# Appendix A. The $R^{-2}$ interaction of a charge with an excited hydrogenic atom

## A.1 Premises and conventions

Atomic units are used ($\hbar=e=m_e=4\pi\varepsilon_0=1$), with lengths in bohr ($a_0$) and energies in hartree. The atom consists of a nucleus of charge $Z$ and one electron at position $\mathbf r$ from it. A particle of charge $q\neq0$, of either sign, lies at $\mathbf R$. The $z$ axis points from the nucleus toward this particle. The results hold under five premises.

1. The atom is nonrelativistic and spinless, and its nucleus counts as infinitely heavy in the electronic motion. Shell $n$ then contains $n^2$ states of energy $E_n=-Z^2/(2n^2)$.
2. The particle is a structureless point charge.
3. The distance $R$ is large compared with the atomic size $n^2/Z$, and the interaction is truncated after the dipole term.
4. The shifts within the shell are small compared with the spacing between shells, and the electron is confined to shell $n$, as in first-order degenerate perturbation theory.
5. Where the relative motion is quantised (from Section A.4 on), the atom is neutral, $Z=1$, and the pair has reduced mass $\mu$. A hard wall excludes the region $R<R_0$, with $R_0$ large enough for premises 3 and 4.

## A.2 The dipole coupling

For $r<R$ the Legendre expansion of the Coulomb interaction between the charge and the atom reads

$$
\frac{qZ}{R}-\frac{q}{|\mathbf R-\mathbf r|}=\frac{q(Z-1)}{R}-\frac{qz}{R^2}+O\!\left(\frac{qr^2}{R^3}\right). \tag{1}
$$

The first term shifts all states of the shell equally and vanishes for $Z=1$. Let $V$ denote the shift beyond this term. By premises 3 and 4, its values are the eigenvalues of $D/R^2$, where

$$
D=-q\,P_n\,(\mathbf r\cdot\hat{\mathbf R})\,P_n \tag{2}
$$

and $P_n$ projects onto the shell. The operator $z=\mathbf r\cdot\hat{\mathbf R}$ conserves the projection $m$ of the electronic angular momentum on the $z$ axis and changes its magnitude $l$ by one. Hence $D=0$ for $n=1$, whereas for $n\ge2$ it couples degenerate states of different $l$.

## A.3 Diagonalisation in parabolic states

Introduce the azimuth $\varphi$ and the scaled parabolic coordinates $u=Z(r+z)/n$ and $v=Z(r-z)/n$. Then $z=n(u-v)/(2Z)$, and the volume element is proportional to $(u+v)\,du\,dv\,d\varphi$. For a state $\psi\propto e^{im\varphi}$ of energy $E_n$, the Schrödinger equation of the free atom becomes

$$
\left[\partial_u u\,\partial_u+\partial_v v\,\partial_v-\frac{m^2}{4}\left(\frac1u+\frac1v\right)-\frac{u+v}{4}+n\right]\psi=0. \tag{3}
$$

It separates in terms of the Laguerre functions, which are orthonormal on $(0,\infty)$ at fixed $m$:

$$
f_k(u)=\sqrt{\frac{k!}{(k+|m|)!}}\;e^{-u/2}u^{|m|/2}L_k^{|m|}(u),\qquad k=0,1,2,\dots
$$

Laguerre's equation gives

$$
(uf_k')'=\left(\frac u4+\frac{m^2}{4u}-\frac{\sigma_k}{2}\right)f_k,\qquad \sigma_k=2k+|m|+1.
$$

The product $\psi=f_{n_1}(u)f_{n_2}(v)e^{im\varphi}$ therefore solves Eq. (3) when $\sigma_{n_1}+\sigma_{n_2}=2n$, that is, when

$$
n=n_1+n_2+|m|+1. \tag{4}
$$

Each $m$ admits $n-|m|$ pairs $(n_1,n_2)$. The sum over $m$ gives $n^2$ states, which span the shell.

These states diagonalise $z$. Elements between different $m$ vanish on integration over $\varphi$. At equal $m$, the overlap integral carries the weight $u+v$ and the integral of $z$ the weight $u^2-v^2$, so each term contains a plain overlap in one of the two coordinates. By Eq. (4), two distinct states of equal $n$ and $m$ differ in both $n_1$ and $n_2$. That overlap is then zero.

The diagonal elements follow from the Laguerre recurrence

$$
uf_k=\sigma_kf_k-\sqrt{(k+1)(k+|m|+1)}\,f_{k+1}-\sqrt{k(k+|m|)}\,f_{k-1}.
$$

Projecting it onto $f_k$ and taking its squared norm give, respectively,

$$
\langle u\rangle_k=\sigma_k,\qquad
\langle u^2\rangle_k=\sigma_k^2+(k+1)(k+|m|+1)+k(k+|m|)=\frac{3\sigma_k^2+1-m^2}{2}.
$$

Consequently

$$
\langle z\rangle=\frac{n}{2Z}\,\frac{\langle u^2\rangle_{n_1}-\langle v^2\rangle_{n_2}}{\langle u\rangle_{n_1}+\langle v\rangle_{n_2}}
=\frac{3n}{4Z}\left(\sigma_{n_1}-\sigma_{n_2}\right)=\frac{3n(n_1-n_2)}{2Z},
$$

and the linear Stark curves are

$$
\boxed{\,V_{n_1n_2m}(R)=-\frac32\,\frac{n(n_1-n_2)\,q}{ZR^2}\,} \tag{5}
$$

A state with $n_1>n_2$ has its electron displaced toward the charge and has $V<0$ when $q>0$. Exchanging $n_1$ and $n_2$ reverses the shift. For H($n=2$), the states $(n_1,n_2,m)=(1,0,0)$ and $(0,1,0)$ have $V=-3q/R^2$ and $+3q/R^2$, and the two states $(0,0,\pm1)$ are unshifted.

The lowest curve has $|n_1-n_2|=n-1$ and $m=0$. For $Z=1$ it is $-C/R^2$, with

$$
C=\tfrac32\,n(n-1)\,|q|. \tag{6}
$$

## A.4 Combination with the centrifugal term

Let $\mathbf L$ be the angular momentum of the relative motion, and measure the energy $E$ from $E_n$. Under premise 5, the Hamiltonian acting on $R$ times the wave function is

$$
H=-\frac{1}{2\mu}\frac{\partial^2}{\partial R^2}+\frac{\mathcal M}{2\mu R^2},\qquad \mathcal M=\mathbf L^2+2\mu D. \tag{7}
$$

Both terms of $\mathcal M$ are invariant under joint rotations of $\mathbf r$ and $\mathbf R$, so the total angular momentum $\mathbf J=\mathbf L+\mathbf l$ is conserved. Because $D$ changes $L$ by one, it does not commute with $\mathbf L^2$, and the sum has to be diagonalised as a whole.

At fixed $J$ and projection $M_J$, the coupled states with $0\le l\le n-1$ and $|J-l|\le L\le J+l$ form a finite basis. In this basis $\mathcal M$ is a Hermitian matrix independent of $R$. Its eigenvectors are thus independent of $R$ too, and the radial derivative does not couple them. Each eigenvalue $\Lambda$ defines a separate channel with radial function $\chi$:

$$
-\frac{1}{2\mu}\chi''-\frac{a}{R^2}\chi=E\chi,\qquad a=-\frac{\Lambda}{2\mu},\qquad \chi(R_0)=0. \tag{8}
$$

The coefficient $a$ contains both the dipole and the centrifugal energy.

## A.5 The binding criterion

For a bound state put $E=-\kappa^2/(2\mu)$ with $\kappa>0$, and write $x=\kappa R$ and $\chi=\sqrt R\,y(x)$. Equation (8) becomes the modified Bessel equation

$$
\left(x\frac{d}{dx}\right)^2y=(x^2+\nu^2)\,y,\qquad \nu^2=\frac14-2\mu a. \tag{9}
$$

The solution that decays at infinity is

$$
K_\nu(x)=\int_0^\infty e^{-x\cosh t}\cosh\nu t\;dt,
$$

and the wall requires $K_\nu(\kappa R_0)=0$.

If $2\mu a\le\frac14$, the order $\nu$ is real and the integrand is positive. There is no zero and hence no bound state.

If $2\mu a>\frac14$, then $\nu=is$ with $s=\sqrt{2\mu a-1/4}$. The connection formula $K_\nu=\pi(I_{-\nu}-I_\nu)/(2\sin\pi\nu)$, the power series of $I_\nu$ and the identity $|\Gamma(1+is)|^2=\pi s/\sinh\pi s$ give

$$
K_{is}(x)=-\sqrt{\frac{\pi}{s\sinh\pi s}}\;\operatorname{Im}\!\left[e^{i[s\ln(x/2)-\theta]}S(x)\right],\qquad
S(x)=\sum_{k=0}^\infty\frac{(x^2/4)^k}{k!\,(1+is)_k}. \tag{10}
$$

Here $\theta=\arg\Gamma(1+is)$, and $(1+is)_k$ is the rising factorial. As $x\to0$, $S\to1$ and $xS'\to0$. For small $x$ the phase $s\ln(x/2)-\theta+\arg S$ therefore falls monotonically and without bound as $x$ decreases. It passes once through $-j\pi$ for each sufficiently large integer $j$, and each passage is a zero of $K_{is}$. The zeros approach $x_j=2e^{(\theta-j\pi)/s}$, so the levels obey

$$
\boxed{\,E^{(j)}\sim-\frac{2}{\mu R_0^2}\,e^{2(\theta-j\pi)/s},\qquad \frac{E^{(j+1)}}{E^{(j)}}\to e^{-2\pi/s}\quad(j\to\infty)\,} \tag{11}
$$

A channel with $2\mu a>\frac14$, or equivalently $\Lambda<-\frac14$, thus binds infinitely many levels. They accumulate geometrically at the threshold, with a limiting ratio independent of $R_0$.

The series is bounded below. Suppose that $y=K_{is}$ vanished at some $x_0\ge s$. Multiplying Eq. (9) by $y/x$ and integrating by parts would give

$$
-\int_{x_0}^\infty x\,y'^2\,dx=\int_{x_0}^\infty\frac{x^2-s^2}{x}\,y^2\,dx,
$$

with a negative left side and a positive right side. Every level therefore has $\kappa R_0<s$, or

$$
|E|<\frac{s^2}{2\mu R_0^2}. \tag{12}
$$

## A.6 Range of binding angular momenta

Let $\Lambda_{\min}(J)$ be the lowest eigenvalue of $\mathcal M$ at given $J$, for $n\ge2$. The triangle rule confines $L$ between $L_-=\max(0,J-n+1)$ and $L_+=J+n-1$. Since $D\ge-C$, adding the lower bounds of the two terms of $\mathcal M$ bounds $\Lambda_{\min}$ from below.

For an upper bound, take the most attractive Stark state, quantised along $\hat{\mathbf R}$. It has $m=0$ and is invariant under joint rotations. Its product with the spherical harmonic $Y_{JM_J}(\hat{\mathbf R})$ therefore has total angular momentum $J$ and is an eigenfunction of $D$ with eigenvalue $-C$. Using this product in the Rayleigh–Ritz principle completes the pair of bounds

$$
L_-(L_-+1)-2\mu C\le\Lambda_{\min}(J)\le L_+(L_++1)-2\mu C.
$$

With $L(L+1)+\frac14=(L+\frac12)^2$, the criterion $\Lambda<-\frac14$ yields

$$
\begin{aligned}
J&<\sqrt{2\mu C}-n+\tfrac12 &&\Rightarrow\ \text{infinitely many levels},\\
J&\ge\sqrt{2\mu C}+n-\tfrac32 &&\Rightarrow\ \text{no bound level}.
\end{aligned} \tag{13}
$$

## A.7 The shell $n=3$ at $J=0$

For $J=0$ the triangle rule forces $L=l$. The basis functions are proportional to $\mathcal R_{3l}(r)P_l(\hat{\mathbf r}\cdot\hat{\mathbf R})$, with Legendre polynomials $P_l$ and the radial functions

$$
\mathcal R_{30}=\frac{2}{3\sqrt3}\left(1-\frac{2r}{3}+\frac{2r^2}{27}\right)e^{-r/3},\quad
\mathcal R_{31}=\frac{8r}{27\sqrt6}\left(1-\frac r6\right)e^{-r/3},\quad
\mathcal R_{32}=\frac{4r^2}{81\sqrt{30}}\,e^{-r/3}.
$$

The integrals $\int_0^\infty\mathcal R_{3,l+1}\mathcal R_{3l}\,r^3dr$ equal $-9\sqrt2$ for $l=0$ and $-9\sqrt5/2$ for $l=1$. Multiplication by the angular factor $(l+1)/\sqrt{(2l+1)(2l+3)}$ gives the elements $-3\sqrt6$ and $-3\sqrt3$ of $z$. With $g=2\mu q$, and in the order $l=0,1,2$,

$$
\mathcal M=\begin{pmatrix}0&3\sqrt6\,g&0\\3\sqrt6\,g&2&3\sqrt3\,g\\0&3\sqrt3\,g&6\end{pmatrix}. \tag{14}
$$

Its characteristic polynomial is

$$
p(\Lambda)=\Lambda(\Lambda-2)(\Lambda-6)-81g^2(\Lambda-4). \tag{15}
$$

Since $p(0)>0$, $p(2)>0$, $p(4)<0$ and $p(6)<0$, one root $\Lambda_-$ is negative, one root $\Lambda_0$ lies between 2 and 4, and one root $\Lambda_+$ exceeds 6. The negative root lies below $-\frac14$ when $p(-\frac14)>0$, which rearranges to

$$
\mu|q|>\frac{5}{24\sqrt{17}}. \tag{16}
$$

For large $|g|$, insert $\Lambda=\pm9|g|+c$ into Eq. (15). The cubic terms in $g$ cancel, and the quadratic terms cancel for $c=2$. Hence $\Lambda_\pm=\pm9|g|+2+O(1/|g|)$, and at fixed $q$ the attractive channel has

$$
a=9|q|-\frac1\mu+O(\mu^{-2}). \tag{17}
$$

The first term is the Stark coefficient $C$ of Eq. (6). The second is the centrifugal contribution that remains at $J=0$.

How does the attractive channel pass from the onset of binding to this strong-coupling limit? The plot shows the lowest eigenvalue $\Lambda_-$ of Eq. (14), for $n=3$ and $J=0$, against $\mu|q|=|g|/2$, together with its asymptote $2-9|g|$. The eigenvalue falls quadratically from zero, crosses $-\frac14$ at $\mu|q|$ = 0.0505, beyond which the channel binds infinitely many levels, and then approaches the straight line from below.

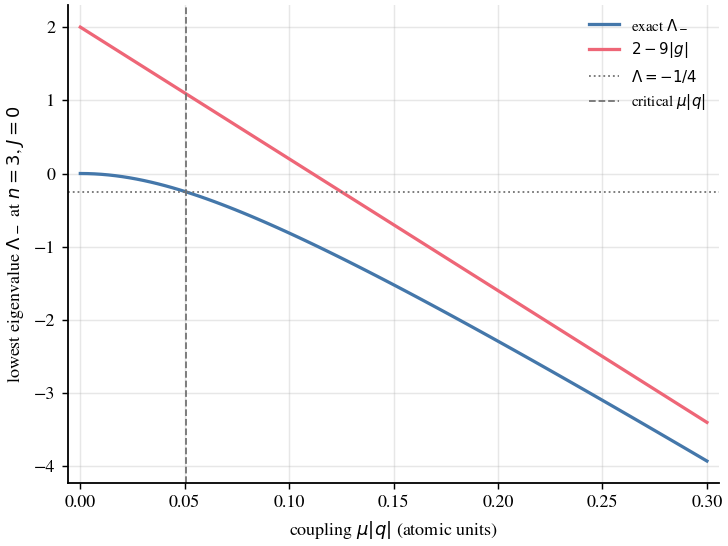

## A.8 Numerical illustration: Li⁺ + H($n=3$)

Model the ion as a point charge with $q=1$, and take masses of 7.0155 amu for Li⁺ and 1.0078 amu for H. The reduced mass is then 1606.3 electron masses. The wall is placed at an assumed radius $R_0$ of 100 $a_0$. The numbers below belong to the model defined by premises 1–5.

Equation (5) splits the nine states into five curves:

| $n_1-n_2$ | $m$ | Number of states | $R^2V$ (atomic units) | $V(R_0)$ (meV) |
|---|---|---|---|---|
| $2$ | $0$ | 1 | $-9$ | −24.5 |
| $1$ | $\pm1$ | 2 | $-9/2$ | −12.2 |
| $0$ | $0,\pm2$ | 3 | $0$ | 0 |
| $-1$ | $\pm1$ | 2 | $+9/2$ | 12.2 |
| $-2$ | $0$ | 1 | $+9$ | 24.5 |

At the wall, the largest shift is a fraction 0.037 of the gap $E_4-E_3$ to the nearest shell, in keeping with premise 4.

For $J=0$, condition (16) is met. The eigenvalues $\Lambda_-$, $\Lambda_0$ and $\Lambda_+$ of Eq. (14) are -28912.3, 4.000 and 28916.3. The last two channels are repulsive. The first has $a$ = 8.99938 atomic units and $s$ = 170.0, and it binds infinitely many levels.

By Eq. (12), all these levels lie less than 24.5 meV below the $n=3$ threshold. By Eq. (11), the ratio of successive binding energies tends to 0.9637. Near the threshold each decade of binding energy therefore holds, on average, $s\ln10/(2\pi)$ = 62.3 levels.

Finally, $\sqrt{2\mu C}$ = 170.04. By Eq. (13), the model has an infinite series of levels for every $J$ up to 167, and no bound level for any $J$ from 172 upward.